## Dopant threshold for compound formation at a silicide contact

A silicide $\mathrm{MSi}_x$ lies on silicon that holds a dissolved dopant D. The metal can change partners:

$$\mathrm{MSi}_x + y\,\mathrm{D} \;\rightarrow\; \mathrm{MD}_y + x\,\mathrm{Si}. \tag{1}$$

The result to be derived is that $\mathrm{MD}_y$ forms when the dopant activity $a$ exceeds

$$a^* = \exp\!\left[\frac{G_f(\mathrm{MD}_y)-G_f(\mathrm{MSi}_x)}{yRT}\right], \tag{2}$$

and that in the Henry regime, if $a^*<a_{\rm sat}$, the dissolved concentration is capped at

$$c^* = c_{\rm sat}\,\frac{a^*}{a_{\rm sat}}. \tag{3}$$

**Comment 1. What the symbols presuppose.** Temperature $T$ and pressure are fixed. $G_f$ is the Gibbs energy of formation per mole of formula units, from the pure condensed elements at the same $T$ and pressure. The activity of D refers to pure D, so that $\mu_{\rm D}=\mu_{\rm D}^\circ+RT\ln a$. Both metal compounds are pure stoichiometric bulk phases. Interface and strain energies are left out of the model, and the silicon is dilute enough in D to be assigned unit activity.

**Comment 2. Where the sign comes from, and where $x$ went.** Take products minus reactants in (1). The elemental terms $\mu^\circ$ of M, Si and D cancel, because (1) conserves each element. What remains is

$$\Delta G = G_f(\mathrm{MD}_y)+xRT\ln a_{\rm Si}-G_f(\mathrm{MSi}_x)-yRT\ln a .$$

With $a_{\rm Si}=1$ the term in $x$ vanishes. Setting $\Delta G=0$ gives (2), and substituting (2) back gives

$$\Delta G=-yRT\ln\frac{a}{a^*}. \tag{4}$$

Thus $\Delta G<0$ for $a>a^*$. The divisor $y$ appears because one formula unit of $\mathrm{MD}_y$ consumes $y$ dopant atoms. A more negative $G_f(\mathrm{MD}_y)$ lowers the threshold, and a more negative $G_f(\mathrm{MSi}_x)$ raises it.

**Comment 3. Why a threshold for forming is also a cap.** Let $n$ be the moles of dissolved D in a fixed silicon volume $V$, so that $c=N_{\rm A}n/V$ counts atoms per volume. The silicide takes up no D, and the volume of the released silicon is not added to $V$. If (1) advances by $d\xi$ moles, then $dn=-y\,d\xi$. With $dG=\Delta G\,d\xi$ and (4),

$$\frac{dG}{dn}=-\frac{\Delta G}{y}=RT\ln\frac{a}{a^*}. \tag{5}$$

Let $a$ increase with $c$. Then the slope (5) is negative below the concentration $c^*$ at which $a=a^*$, and positive above it. The total Gibbs energy therefore has its minimum at $c^*$. Starting above $c^*$, the reaction removes dopant until $c=c^*$, provided that enough silicide is present. Starting below $c^*$ with no $\mathrm{MD}_y$ present, none forms.

For $a=kc$ with constant $k$, integration of (5) gives

$$G(n)=\text{const}+RT\,n\left[\ln\frac{a}{a^*}-1\right],$$

whose derivative returns (5), since $a$ is proportional to $n$.

**Comment 4. What $a_{\rm sat}$ is.** The solubility $c_{\rm sat}$ belongs to equilibrium with a definite second phase, here without the metal. If that phase is pure D, then $a_{\rm sat}=1$. If it is a compound $\mathrm{Si}_m\mathrm{D}_q$, the equilibrium $m\,\mathrm{Si}+q\,\mathrm{D}\rightleftharpoons\mathrm{Si}_m\mathrm{D}_q$ with $a_{\rm Si}=1$ requires $G_f(\mathrm{Si}_m\mathrm{D}_q)=qRT\ln a_{\rm sat}$, hence

$$a_{\rm sat}=\exp\!\left[\frac{G_f(\mathrm{Si}_m\mathrm{D}_q)}{qRT}\right]. \tag{6}$$

**Comment 5. The step to concentration.** Henry's law $a=kc$, with the same $k$ up to saturation, gives $a^*=kc^*$ and $a_{\rm sat}=kc_{\rm sat}$. Division eliminates $k$ and yields (3). If $a^*>a_{\rm sat}$, the saturating phase forms first and the cap is $c_{\rm sat}$. Both cases together read $c_{\max}=c_{\rm sat}\min(1,a^*/a_{\rm sat})$.

**Comment 6. The reference state of the dopant drops out.** From (2) and (6),

$$\frac{a^*}{a_{\rm sat}}=\exp\!\left\{\frac{1}{RT}\left[\frac{G_f(\mathrm{MD}_y)-G_f(\mathrm{MSi}_x)}{y}-\frac{G_f(\mathrm{Si}_m\mathrm{D}_q)}{q}\right]\right\}. \tag{7}$$

Choose another form of elemental D whose molar Gibbs energy is higher by $\delta$. Then $G_f(\mathrm{MD}_y)$ changes by $-y\delta$ and $G_f(\mathrm{Si}_m\mathrm{D}_q)$ by $-q\delta$. Each quotient changes by $-\delta$, and the difference in (7) stays the same. The two activities must therefore use one common reference.

**Comment 7. What Henry's law demands of an ionised acceptor.** Let every dissolved D be a singly charged acceptor, and let the carriers be nondegenerate. The neutral component D enters the crystal as $\mathrm{D}^-+h^+$, so

$$\mu_{\rm D}=\mu(\mathrm{D}^-)+\mu(h^+)=\text{const}+RT\ln c+RT\ln p,$$

where $p$ is the hole density. Hence $a=Kcp$ with $K$ constant at fixed $T$. Equation (3) follows if $p$ is the same at threshold and at saturation.

If D is the sole dopant, $p$ changes with $c$. Neutrality and the carrier mass-action law, with intrinsic density $n_i$, give $p=c+n_i^2/p$, or

$$p^2=cp+n_i^2,\qquad p=\frac c2+\sqrt{\frac{c^2}{4}+n_i^2}. \tag{8}$$

Write $p_{\rm sat}$ for the value of (8) at $c_{\rm sat}$. At the threshold the product $cp$ equals

$$Q=\frac{a^*}{a_{\rm sat}}\,c_{\rm sat}\,p_{\rm sat}.$$

The first form of (8) then gives $p^*=\sqrt{Q+n_i^2}$, and $c^*=Q/p^*$ becomes

$$c^*_{\rm ion}=\frac{Q}{\sqrt{Q+n_i^2}}. \tag{9}$$

For $n_i\gg c_{\rm sat}$ both hole densities tend to $n_i$, and (9) returns (3). For $n_i\to0$ it gives $c_{\rm sat}\sqrt{a^*/a_{\rm sat}}$. In between, $c^*_{\rm ion}/c_{\rm sat}=(a^*/a_{\rm sat})(p_{\rm sat}/p^*)$. Since $p$ rises with $c$, $p_{\rm sat}>p^*$ when $a^*<a_{\rm sat}$, so the cap (9) lies above the Henry value (3).

**Comment 8. Numbers for boron under TiSi₂.** Here (1) reads

$$\mathrm{TiSi_2}+2\,\mathrm{B}\rightarrow\mathrm{TiB_2}+2\,\mathrm{Si},$$

with $y=2$ and $T=$ 1100 K. The model uses assumed formation energies of −270 kJ/mol for TiB₂ and −150 kJ/mol for TiSi₂. The saturating phase is assumed to be SiB₃, with an assumed formation energy of −20 kJ/mol. Also assumed are $c_{\rm sat}=$ 5 × 10¹⁹ cm⁻³ and $n_i=$ 2 × 10¹⁸ cm⁻³. The results are the model's:

| Quantity | Value |
|---|---|
| $a^*$, from (2) | 0.00142 |
| $a_{\rm sat}$, from (6) with $q=3$ | 0.482 |
| $a^*/a_{\rm sat}$ | 0.00293 |
| Henry cap (3), equal hole densities | 1.47 × 10¹⁷ cm⁻³ |
| Cap (9), boron as sole dopant | 2.18 × 10¹⁸ cm⁻³ |

Since $a^*<a_{\rm sat}$, TiB₂ sets the limit before SiB₃ does. With boron as sole dopant the hole density differs between threshold and saturation, so (9) applies; its cap is 14.9 times the Henry value.

$a^*/a_{\rm sat}$ is varied in the figure, which compares the caps (9) and (3) at fixed $c_{\rm sat}=$ 5 × 10¹⁹ cm⁻³ and $n_i=$ 2 × 10¹⁸ cm⁻³; the vertical line marks the model's value for TiB₂. The two caps meet at $c_{\rm sat}$ when the ratio is 1. Towards smaller ratios the cap for the sole dopant at first falls more slowly than the Henry cap, then runs parallel to it on the logarithmic axes.

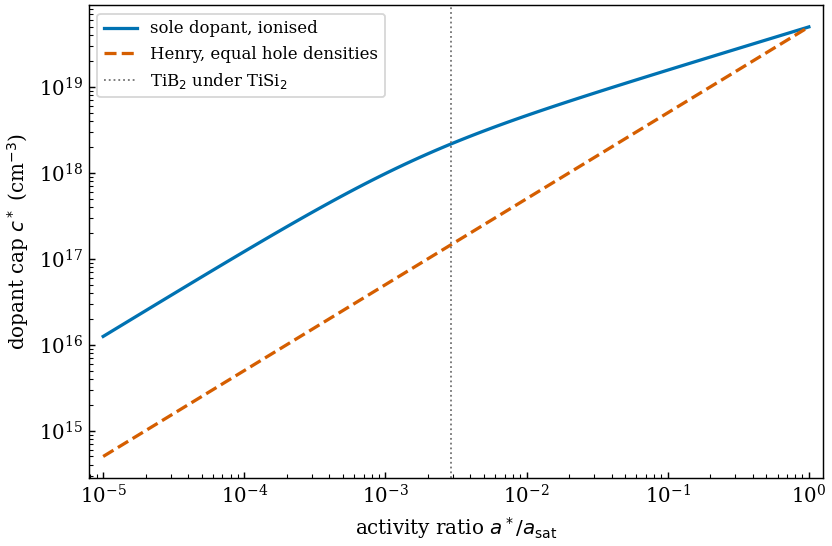

Now let a silicon layer 100 nm thick start with 3 × 10¹⁹ cm⁻³ of boron, under excess TiSi₂. This lies below $c_{\rm sat}$ but above $c^*_{\rm ion}$. At equilibrium a fraction 0.927 of the boron has gone into TiB₂.

Its volume follows from the lattice constants $a_0=$ 3.029 Å and $c_0=$ 3.229 Å (compiled values at 293 K, Munro 2000). The hexagonal AlB₂-type cell holds one formula unit and has volume $\Omega=\tfrac{\sqrt3}{2}a_0^2c_0=$ 25.7 Å³. With $c_{\rm i}$ the initial boron concentration and $L$ the layer thickness, two boron atoms per cell give a mean TiB₂ thickness, at its 293 K volume, of

$$t=\frac{(c_{\rm i}-c^*_{\rm ion})\,L\,\Omega}{2},$$

which is 0.0357 nm. This is less than the cell height $c_0$, so the amount formed cannot make a closed layer one cell high with the $c$ axis along the normal. The bulk premise of Comment 1 then means that the TiB₂ is gathered into bulk-like particles. Under that premise the boron left dissolved in the silicon is 2.18 × 10¹⁸ cm⁻³.